\section*{How hot can a cathode spot get by Joule heating?}

Current enters a metal cathode through a small spot and spreads into the bulk. If the state is steady and no heat crosses the spot or the side surface, the Joule heat released on the way leaves through the base of the cathode. This guide derives the resulting link between the spot temperature $T_s$, the bulk temperature $T_0$ and the voltage drop $U$ inside the metal. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The metal fills a bounded, connected region $V$. Its boundary has three parts:
\begin{itemize}
\item the spot $S$, where current enters from the plasma;
\item the base $B$, deep in the cathode, held at temperature $T_0$;
\item the side surface $W$, through which neither current nor heat passes.
\end{itemize}
The unit normal $\mathbf n$ points out of the metal, and $\partial_n=\mathbf n\cdot\nabla$. The spot and the base are each equipotential. We put the zero of the electric potential $\varphi$ on the spot, so that
\begin{equation}
\varphi=0 \ \text{on } S,\qquad \varphi=-U \ \text{on } B,\qquad U>0 .
\label{eq:potential}
\end{equation}
The voltage across the plasma is not part of $U$.

The state is steady, the metal is at rest, and thermoelectric effects are left out. The current density $\mathbf J$ and the heat flux $\mathbf q$ then obey
\begin{equation}
\mathbf J=-\sigma\nabla\varphi,\qquad \mathbf q=-\kappa\nabla T .
\label{eq:fluxes}
\end{equation}
The electrical conductivity $\sigma>0$ and the thermal conductivity $\kappa$ may vary with temperature and position. They are tied together by the Wiedemann--Franz law,
\begin{equation}
\kappa=L\,\sigma\,T ,
\label{eq:wf}
\end{equation}
with one constant Lorenz number $L$ throughout the metal. The fields are taken to be regular enough for the divergence theorem. No shape has been chosen for $S$, $W$ or $B$.

\subsection*{2. Two conservation laws}

Charge does not accumulate in a steady state, so $\nabla\cdot\mathbf J=0$, or
\begin{equation}
\nabla\cdot(\sigma\nabla\varphi)=0 .
\label{eq:charge}
\end{equation}
The electric field $-\nabla\varphi$ delivers the power density $\mathbf J\cdot(-\nabla\varphi)=\sigma|\nabla\varphi|^2$. In a steady state this equals $\nabla\cdot\mathbf q$, which gives
\begin{equation}
\nabla\cdot(\kappa\nabla T)+\sigma|\nabla\varphi|^2=0 .
\label{eq:heat}
\end{equation}

\textbf{Predict.} The heat equation contains $\kappa$ and the charge equation contains $\sigma$. Which function of $T$ brings both to the same conductivity?

The answer is $T^2$. Insert \eqref{eq:wf} and use $T\nabla T=\tfrac12\nabla(T^2)$:
\begin{equation}
\kappa\nabla T=\sigma L\,T\nabla T=\sigma\nabla\!\left(\tfrac12 L T^2\right).
\label{eq:tsquared}
\end{equation}
This step holds for any temperature dependence of $\sigma$, because $\sigma$ stays outside the gradient.

\subsection*{3. Turning the source into a divergence}

\textbf{Predict.} Can the Joule term $\sigma|\nabla\varphi|^2$ also be written as the divergence of $\sigma$ times a gradient?

Try $\tfrac12\varphi^2$. Its gradient is $\varphi\nabla\varphi$, and the product rule gives
\begin{equation}
\nabla\cdot\left(\sigma\nabla\tfrac12\varphi^2\right)
=\varphi\,\nabla\cdot(\sigma\nabla\varphi)+\sigma|\nabla\varphi|^2
=\sigma|\nabla\varphi|^2 ,
\label{eq:joule}
\end{equation}
where the first term vanishes by \eqref{eq:charge}. Put \eqref{eq:tsquared} and \eqref{eq:joule} into \eqref{eq:heat} and multiply by 2. The source disappears:
\begin{equation}
\nabla\cdot(\sigma\nabla w)=0,\qquad w=L T^2+\varphi^2 .
\label{eq:w}
\end{equation}

\subsection*{4. What happens to $w$ at the boundary?}

The normal flux of $w$ follows from its definition and \eqref{eq:wf}:
\begin{equation}
\sigma\,\partial_n w=2\kappa\,\partial_n T+2\sigma\varphi\,\partial_n\varphi .
\label{eq:wflux}
\end{equation}

\textbf{Predict.} Suppose that no net heat crosses the spot at any of its points. What is $\sigma\,\partial_n w$ on each part of the boundary?

On $W$ both normal derivatives on the right vanish, since neither heat nor current passes. On $S$ the first term vanishes because no heat crosses. The second vanishes because $\varphi=0$ there, although current does cross the spot. This is why the zero of potential was placed on the spot. On the base, $w$ itself is known:
\begin{equation}
\partial_n w=0 \ \text{on } S \text{ and } W,\qquad
w=w_0=L T_0^2+U^2 \ \text{on } B .
\label{eq:wboundary}
\end{equation}

\subsection*{5. The function $w$ is constant}

The constant $w=w_0$ satisfies \eqref{eq:w} and \eqref{eq:wboundary}. To show that nothing else does, set $f=w-w_0$. Multiply $\nabla\cdot(\sigma\nabla f)=0$ by $f$, integrate over $V$ and apply the divergence theorem:
\begin{equation}
\int_V\sigma|\nabla f|^2\,dV=\oint_{\partial V} f\,\sigma\,\partial_n f\,dA=0 .
\label{eq:unique}
\end{equation}
The surface integral is zero because $f=0$ on $B$ and $\partial_n f=0$ on $S$ and $W$. Since $\sigma>0$, the left side can vanish only if $\nabla f=0$ throughout $V$. The region is connected and $f=0$ on $B$, hence $f=0$ everywhere:
\begin{equation}
L T^2+\varphi^2=L T_0^2+U^2 \quad\text{throughout the metal.}
\label{eq:field}
\end{equation}

\textbf{Predict.} Did we have to assume that the spot has a uniform temperature?

No. Setting $\varphi=0$ in \eqref{eq:field} gives the same $T$ at each point of the spot:
\begin{equation}
\boxed{\,T_s^2-T_0^2=\frac{U^2}{L}\,}
\label{eq:result}
\end{equation}
The size and shape of the constriction and the form of $\sigma$ have dropped out. Equation \eqref{eq:field} also shows that the spot is the hottest part of the metal, since $\varphi^2$ has its least value, zero, there.

\textbf{Predict.} Where does the Joule heat go? Take the gradient of \eqref{eq:field}, which gives $LT\nabla T=-\varphi\nabla\varphi$, and multiply by $-\sigma$:
\begin{equation}
\mathbf q=-\kappa\nabla T=\sigma\varphi\nabla\varphi=-\varphi\,\mathbf J .
\label{eq:ledger}
\end{equation}
At the base this is $\mathbf q=U\mathbf J$. Integrated over $B$, it gives the power $UI$ for a total current $I$, so the whole Joule power leaves through the base.

\subsection*{6. From an equality to a bound}

Now let the spot lose heat, for example by evaporation. Let $q_{\rm out}=\mathbf q\cdot\mathbf n$ be the net heat flux leaving the metal through the spot, and suppose $q_{\rm out}\ge 0$ at each of its points. The other premises stay as they were.

\textbf{Predict.} Does \eqref{eq:result} become an upper or a lower limit on the spot temperature?

On $S$, equation \eqref{eq:wflux} now reads $\sigma\,\partial_n w=-2q_{\rm out}\le 0$. Let $f_+$ equal $f$ where $f>0$ and zero elsewhere. Multiply $\nabla\cdot(\sigma\nabla f)=0$ by $f_+$ and integrate as before:
\begin{equation}
\int_V\sigma|\nabla f_+|^2\,dV
=-2\int_S f_+\,q_{\rm out}\,dA\le 0 .
\label{eq:positivepart}
\end{equation}
The left side cannot be negative, so both sides are zero and $f_+$ is constant. It vanishes on the base, hence it vanishes everywhere, and $w\le w_0$. At any point of the spot,
\begin{equation}
T^2\le T_0^2+\frac{U^2}{L}.
\label{eq:bound}
\end{equation}
This is an upper limit. Read in the other direction, a spot that reaches $T_s$ somewhere without taking in heat from the plasma needs
\begin{equation}
U\ge U_{\min}=\sqrt{L\,(T_s^2-T_0^2)} .
\label{eq:umin}
\end{equation}
If $U$ is smaller than $U_{\min}$, heat must enter the metal through at least part of the spot.

\subsection*{7. Check the factor on a hemisphere}

Let the spot be a hemisphere of radius $a$, the base a concentric hemisphere of radius $b>a$, and $\sigma$ uniform. Equation \eqref{eq:charge} makes $r^2\,d\varphi/dr$ constant, so
\begin{equation}
\frac{d\varphi}{dr}=-\frac{C}{r^2},\qquad
C=\frac{U}{1/a-1/b},\qquad I=2\pi\sigma C .
\label{eq:hemisphere}
\end{equation}
Let a total heat $Q$ per unit time leave through the spot, spread evenly over it. The heat flowing outward through the hemisphere of radius $r$ is the Joule heat released between $a$ and $r$, less $Q$:
\begin{equation}
P(r)=\int_a^r\sigma\frac{C^2}{s^4}\,2\pi s^2\,ds-Q
=2\pi\sigma C^2\left(\frac1a-\frac1r\right)-Q .
\label{eq:power}
\end{equation}

\textbf{Predict.} How does $P(r)$ yield the temperature?

By \eqref{eq:tsquared}, $P(r)=-2\pi r^2\sigma\,d(\tfrac12LT^2)/dr$. Divide by $2\pi\sigma r^2$ and integrate from $a$ to $b$:
\begin{equation}
\frac L2\left(T_s^2-T_0^2\right)
=\frac{C^2}{2}\left(\frac1a-\frac1b\right)^2-\frac{Q}{2\pi\sigma}\left(\frac1a-\frac1b\right)
=\frac{U^2}{2}-\frac{QU}{I}.
\label{eq:check}
\end{equation}
For $Q=0$ this is \eqref{eq:result}, with the same factor and no trace of $a$, $b$ or $\sigma$. For $Q>0$ the spot is cooler, as \eqref{eq:bound} demands. For $Q<0$, with heat entering from the plasma, it is hotter than \eqref{eq:result} gives.

\textbf{Try it.} Replace the hemispheres by coaxial half-cylinders and set $Q=0$. The potential gradient now has magnitude $D/r$ with $D=U/\ln(b/a)$. The same two integrations give
\begin{equation}
\frac L2\left(T_s^2-T_0^2\right)
=\int_a^b\frac{1}{r}\int_a^r\frac{D^2}{s}\,ds\,dr
=\frac{D^2}{2}\ln^2\frac ba=\frac{U^2}{2}.
\label{eq:cylinder}
\end{equation}
The shape has changed and the result has not.

\subsection*{8. An aluminium spot at 2700 K}

Treat the aluminium cathode as a model metal that meets the premises of section 1, with an assumed base temperature of 300 K. For its Lorenz number we assume the Sommerfeld value, which follows for degenerate electrons that are scattered elastically:
\begin{equation}
L=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 .
\label{eq:sommerfeld}
\end{equation}
Here $k_B$ is the Boltzmann constant and $e$ the elementary charge. The square root of $L$ is 0.1563 mV/K.

\textbf{Predict.} Which further data are needed: the spot radius, the current or the conductivity?

None of them. Equation \eqref{eq:umin} gives
\begin{equation}
U_{\min}=\sqrt{L}\,\sqrt{T_s^2-T_0^2}=0.419\ \mathrm{V}.
\label{eq:number}
\end{equation}
In this model, a spot through which no net heat passes sits at 2700 K when the drop inside the metal is 0.419 V. With a smaller drop, it can reach that temperature only if heat enters through its surface.

How hot can the spot get at other voltage drops if it takes in no heat from the plasma? The curve shows this upper limit from \eqref{eq:result} against $U$, with the base held at 300 K and $L$ from \eqref{eq:sommerfeld}. It leaves $T_0$ with zero slope, then rises almost linearly and reaches 2700 K at $U_{\min}$; a spot whose temperature lies above the curve must take in heat through at least part of its surface.

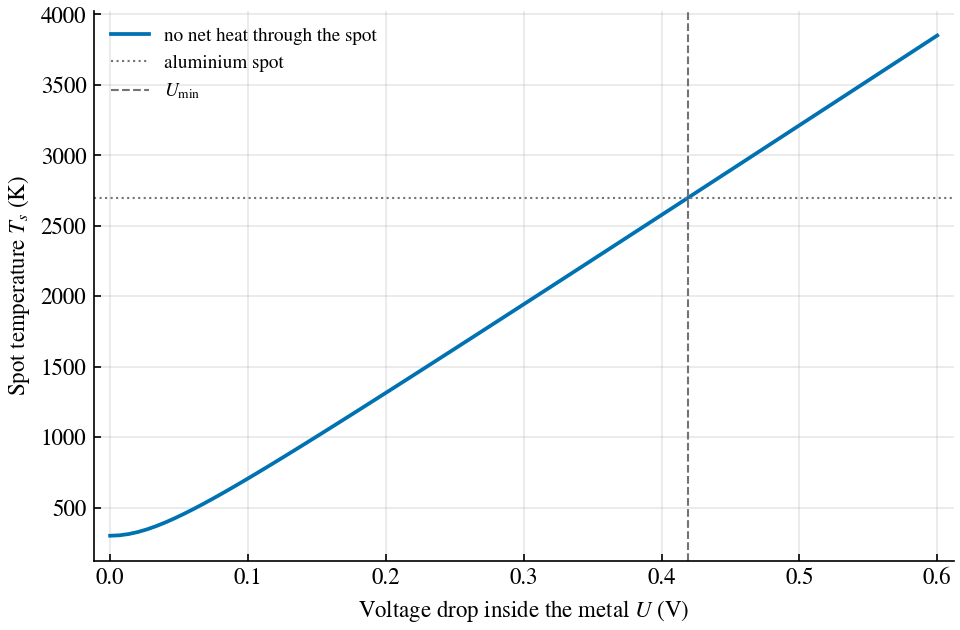

